# Radiative warm-up of a bombarded wafer

**Premises and conventions.** A flat, opaque plate has one uniform temperature $T$ and a constant heat capacity per unit plate area $C$. Its rim area is left out. Each face is grey and diffuse: its absorptance for thermal radiation equals its emissivity, $e_f$ at the front and $e_b$ at the back, independent of wavelength and temperature. Both faces see black walls at the fixed temperature $T_w>0$. Heat conduction through the gas is left out, and so is conduction into the supports until Problem 6. Temperatures are absolute, $\sigma$ is the Stefan–Boltzmann constant, and

$$a=\sigma(e_f+e_b)>0 .$$

The flux $q$ is the power per unit plate area that the plasma and the arriving particles leave in the plate. It does not include thermal radiation from the walls.

## Problem 1. From particle fluxes to an energy balance

Film atoms arrive at the front with flux $J_a$ and ions with flux $J_i$. Each film atom leaves the energy $E_a$ in the plate and each ion leaves $E_i$, after subtraction of whatever reflected and sputtered particles carry away. Find $q$ and the equation for $T(t)$.

**Solution.** The power per area is the sum of flux times energy per particle:

$$q=J_aE_a+J_iE_i .$$

The front emits $\sigma e_fT^4$ and absorbs $\sigma e_fT_w^4$ from the walls, so its net radiative loss is $\sigma e_f(T^4-T_w^4)$. The back loses $\sigma e_b(T^4-T_w^4)$ in the same way. The stored energy per area changes at the rate $C\,dT/dt$, and energy conservation gives

$$C\frac{dT}{dt}=q-a\,(T^4-T_w^4).$$

## Problem 2. The steady temperature

For constant $q\ge 0$, find the temperature at which the plate stops warming. Show that the plate moves toward it from either side.

**Solution.** Setting $dT/dt=0$ gives $T^4=T_w^4+q/a$, with the single positive root

$$T_s=\left(T_w^4+\frac{q}{a}\right)^{1/4}.$$

Replacing $q+aT_w^4$ by $aT_s^4$ in the balance leaves

$$C\frac{dT}{dt}=a\,(T_s^4-T^4).$$

The right side is positive for $T<T_s$ and negative for $T>T_s$. The plate therefore warms below $T_s$ and cools above it.

The heat capacity does not enter $T_s$. It sets the time scale, which the next problem finds.

## Problem 3. The warm-up curve

The plate starts at $T_1<T_s$. Find the time it needs to reach $T_2$, with $T_1<T_2<T_s$.

**Solution.** Separate the variables and write $u=T/T_s$, so that $dT=T_s\,du$:

$$t=\frac{C}{a}\int_{T_1}^{T_2}\frac{dT}{T_s^4-T^4}
=\frac{C}{aT_s^3}\int_{T_1/T_s}^{T_2/T_s}\frac{du}{1-u^4}.$$

Since $1-u^4=(1-u^2)(1+u^2)$, the integrand splits into

$$\frac{1}{1-u^4}=\frac12\left(\frac{1}{1-u^2}+\frac{1}{1+u^2}\right).$$

For $0<u<1$ the two terms integrate to $\operatorname{artanh}u$ and $\arctan u$. With the abbreviation

$$F(u)=\operatorname{artanh}u+\arctan u ,$$

the result is

$$\boxed{\,t=\frac{C}{2aT_s^3}\left[F\!\left(\frac{T_2}{T_s}\right)-F\!\left(\frac{T_1}{T_s}\right)\right]\,}$$

The derivative $F'(u)=2/(1-u^4)$ is positive on this interval, so each time belongs to one temperature. To find the temperature at a given time, solve

$$F\!\left(\frac{T}{T_s}\right)=F\!\left(\frac{T_1}{T_s}\right)+\frac{2aT_s^3}{C}\,t$$

for $T$. As $T_2\to T_s$, $\operatorname{artanh}(T_2/T_s)$ grows without bound. The plate tends to $T_s$ and does not reach it in a finite time.

## Problem 4. The two ends of the curve

(a) A plate starts at $T_1=T_w$ with $q>0$. Find the time for a small rise $\theta=T_2-T_w$, through second order in $\theta$, and a lower bound for any rise below $T_s-T_w$.

(b) Find how $T$ approaches $T_s$ at late times.

**Solution.** (a) From the balance,

$$t=\frac{C}{q}\int_0^\theta\frac{d\theta'}{1-(a/q)\left[(T_w+\theta')^4-T_w^4\right]} .$$

To first order in $\theta'$ the integrand is $1+4aT_w^3\theta'/q$. Integration gives

$$t=\frac{C}{q}\left[\theta+\frac{2aT_w^3}{q}\theta^2+O(\theta^3)\right].$$

The initial slope is $dT/dt=q/C$ and does not depend on the emissivities. For every $\theta'>0$ in the range the integrand exceeds 1, hence

$$t>\frac{C\,(T_2-T_w)}{q}.$$

(b) Let $\delta=1-T/T_s$. As $\delta\to0$,

$$\operatorname{artanh}(1-\delta)=\frac12\ln\frac{2-\delta}{\delta}\to\frac12\ln\frac{2}{\delta},
\qquad \arctan(1-\delta)\to\frac{\pi}{4},$$

where the first arrow means that the difference of the two sides vanishes. Define

$$\tau=\frac{C}{4aT_s^3},$$

so that the prefactor of the warm-up curve is $2\tau$. Then

$$\frac{t}{\tau}\simeq\ln\frac{2}{\delta}+\frac{\pi}{2}-2F\!\left(\frac{T_1}{T_s}\right),$$

and solving for $\delta$ gives

$$T_s-T\simeq 2T_s\exp\!\left[\frac{\pi}{2}-2F\!\left(\frac{T_1}{T_s}\right)\right]e^{-t/\tau}.$$

The ratio of the two sides tends to 1 as $t\to\infty$. The approach is exponential with time constant $\tau$, and the starting temperature enters through the prefactor.

## Problem 5. Cooling after the flux is switched off

At $T_2>T_w$ the flux drops to zero. Find the time to cool to $T_3$, with $T_w<T_3<T_2$.

**Solution.** With $q=0$ the steady temperature is $T_w$, and $u=T/T_w$ is now larger than 1. The partial fractions are unchanged, but the real antiderivative of $1/(1-u^2)$ for $u>1$ is $\operatorname{arcoth}u=\operatorname{artanh}(1/u)$. With

$$H(u)=\operatorname{arcoth}u+\arctan u ,$$

the cooling time is

$$t=\frac{C}{2aT_w^3}\left[H\!\left(\frac{T_3}{T_w}\right)-H\!\left(\frac{T_2}{T_w}\right)\right].$$

It is positive because $H'(u)=2/(1-u^4)<0$ for $u>1$ and $T_3<T_2$.

Linearising $C\,dT/dt=-a(T^4-T_w^4)$ about $T_w$ gives the late time constant

$$\tau_w=\frac{C}{4aT_w^3}=\tau\left(\frac{T_s}{T_w}\right)^3 .$$

For the same plate and $q>0$ during warm-up, the end of the cooling is slower than the end of the warming.

## Problem 6. Thickness and pins

(a) The plate has thickness $d$ and constant thermal conductivity $k$, and $q$ is absorbed at the front face. Suppose that every depth warms at the same non-negative rate and that neither face is colder than the walls. Bound the temperature difference between the faces.

(b) Three pins, each of thermal conductance $G$, connect a laterally uniform plate of area $A$ to supports at $T_w$. Bound the resulting change of the steady temperature for $q>0$.

**Solution.** (a) Let $J(x)$ be the conducted flux toward the back at depth $x$. Each layer stores heat at a non-negative rate, so $J$ does not increase with depth. At the front, $J(0)$ equals $q$ minus a non-negative radiative loss, so $J(0)\le q$. At the back, $J(d)$ equals the radiative loss there, so $J(d)\ge0$. Therefore $0\le J(x)\le q$, and

$$0\le T_{\rm front}-T_{\rm back}=\frac1k\int_0^dJ(x)\,dx\le\frac{qd}{k}.$$

(b) With $g=3G/A$, the new steady temperature $T_p$ obeys

$$q=a(T_p^4-T_w^4)+g(T_p-T_w).$$

The right side rises with $T_p$. It is zero at $T_w$ and exceeds $q$ at $T_s$, so $T_w<T_p<T_s$. Subtracting this balance from $q=a(T_s^4-T_w^4)$ gives

$$a(T_s^4-T_p^4)=g(T_p-T_w).$$

The left side factors as $a(T_s-T_p)(T_s^3+T_s^2T_p+T_sT_p^2+T_p^3)$. Each of the four terms in the last bracket exceeds $T_w^3$, and on the right $T_p-T_w<T_s-T_w$. Hence

$$0<T_s-T_p<\frac{g\,(T_s-T_w)}{4aT_w^3}.$$

## Problem 7. A silicon wafer on three pins in a magnetron chamber

A silicon wafer of diameter 200 mm and thickness 0.725 mm rests on three pins and starts at the wall temperature, 300 K. A metal film grows on its front. The model uses these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Heat capacity per volume | 1.8 × 10⁶ J/(m$^3$ K) |
| Front emissivity $e_f$ | 0.2 |
| Back emissivity $e_b$ | 0.6 |
| Film-atom flux $J_a$ | 6 × 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| Energy per film atom $E_a$ | 20 eV |
| Ion flux $J_i$ | 6 × 10¹⁵ cm$^{-2}$ s$^{-1}$ |
| Energy per ion $E_i$ | 100 eV |
| Conductance per pin $G$ | 0.5 mW/K |

The heat capacity of the growing film is left out. The thermal conductivity of silicon is taken as constant at the compiled value 130 W/(m K) (Ioffe Institute, temperature not stated).

Find (a) the steady temperature and the time constant, (b) the warm-up times to 330, 360, 390 and 420 K, (c) the temperature after 120 s of bombardment, (d) the time to cool from 420 K to 330 K with the flux off, and (e) the effects of thickness and pins.

**Solution.** (a) The particles deliver

$$q=J_aE_a+J_iE_i ,$$

which is 1150 W/m$^2$. The heat capacity per area is the volume value times the thickness, $C=$ 1305 J/(m$^2$ K), and $a=$ 4.54 × 10⁻⁸ W/(m$^2$ K$^4$). Problem 2 gives $T_s=$ 427.9 K, and Problem 4 gives $\tau=$ 91.8 s. The initial slope $q/C$ is 0.884 K/s.

(b) All four target temperatures lie below $T_s$, so the warm-up curve applies. The last column is the lower bound $C(T_2-T_w)/q$ from Problem 4.

| $T_2$ (K) | Warm-up time (s) | Lower bound (s) |
|---|---|---|
| 330 | 36.6 | 33.9 |
| 360 | 81.5 | 67.9 |
| 390 | 146 | 102 |
| 420 | 300 | 136 |

Inserting the time of the last row into the late-time form of Problem 4 returns 419.8 K in place of 420 K.

Where along the warm-up do the lower bound and the late-time form of Problem 4 come close to the full result? The plot shows all three as times to reach $T_2$ from 300 K, with $q=$ 1150 W/m$^2$, $C=$ 1305 J/(m$^2$ K) and $a=$ 4.54 × 10⁻⁸ W/(m$^2$ K$^4$) held fixed. The full curve leaves the lower bound as the wafer warms and merges with the late-time form as $T_2$ approaches $T_s$, where the time grows steeply.

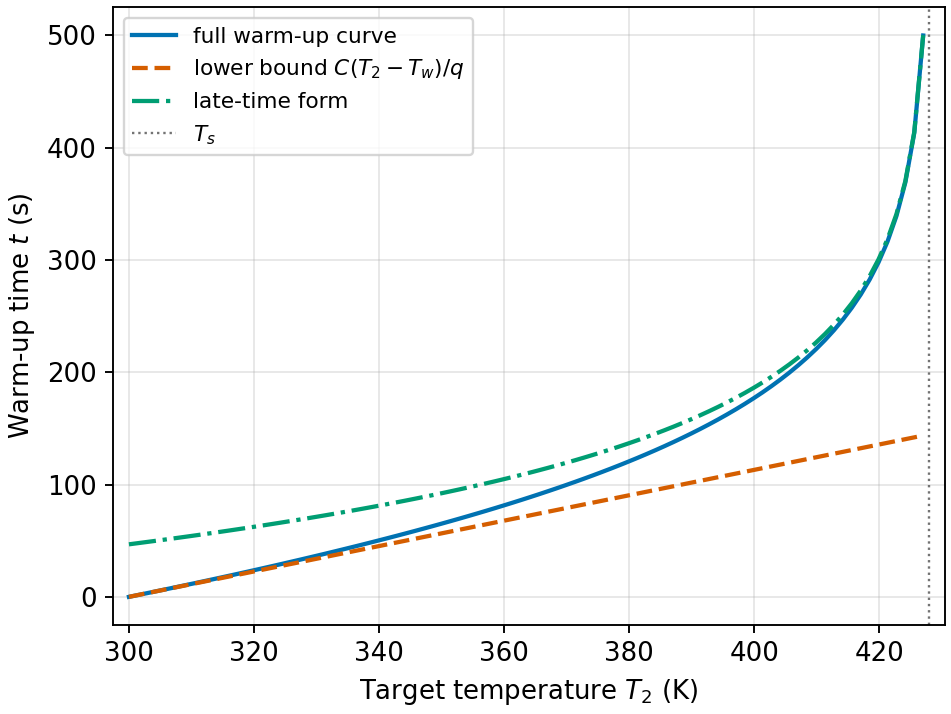

(c) Here $F(T_w/T_s)=$ 1.481, and $t/(2\tau)=$ 0.6537 is added to it. Solving $F(u)=$ 2.135 gives $u=$ 0.8872, so the wafer is at $T=uT_s=$ 379.7 K.

(d) The cooling formula of Problem 5 gives 271 s. The late time constant is now $\tau_w=$ 266 s.

(e) The faces differ by at most $qd/k=$ 6.43 mK under the premises of Problem 6. For the pins, $g=$ 0.0477 W/(m$^2$ K). They lower the steady temperature by less than 1.25 K, and solving the full balance gives a lowering of 0.429 K. With the pin loss $g(T-T_w)$ included in the balance, numerical integration gives 304 s for the warm-up to 420 K, compared with 300 s without it.

These times and temperatures belong to the model with the assumed parameters in the table.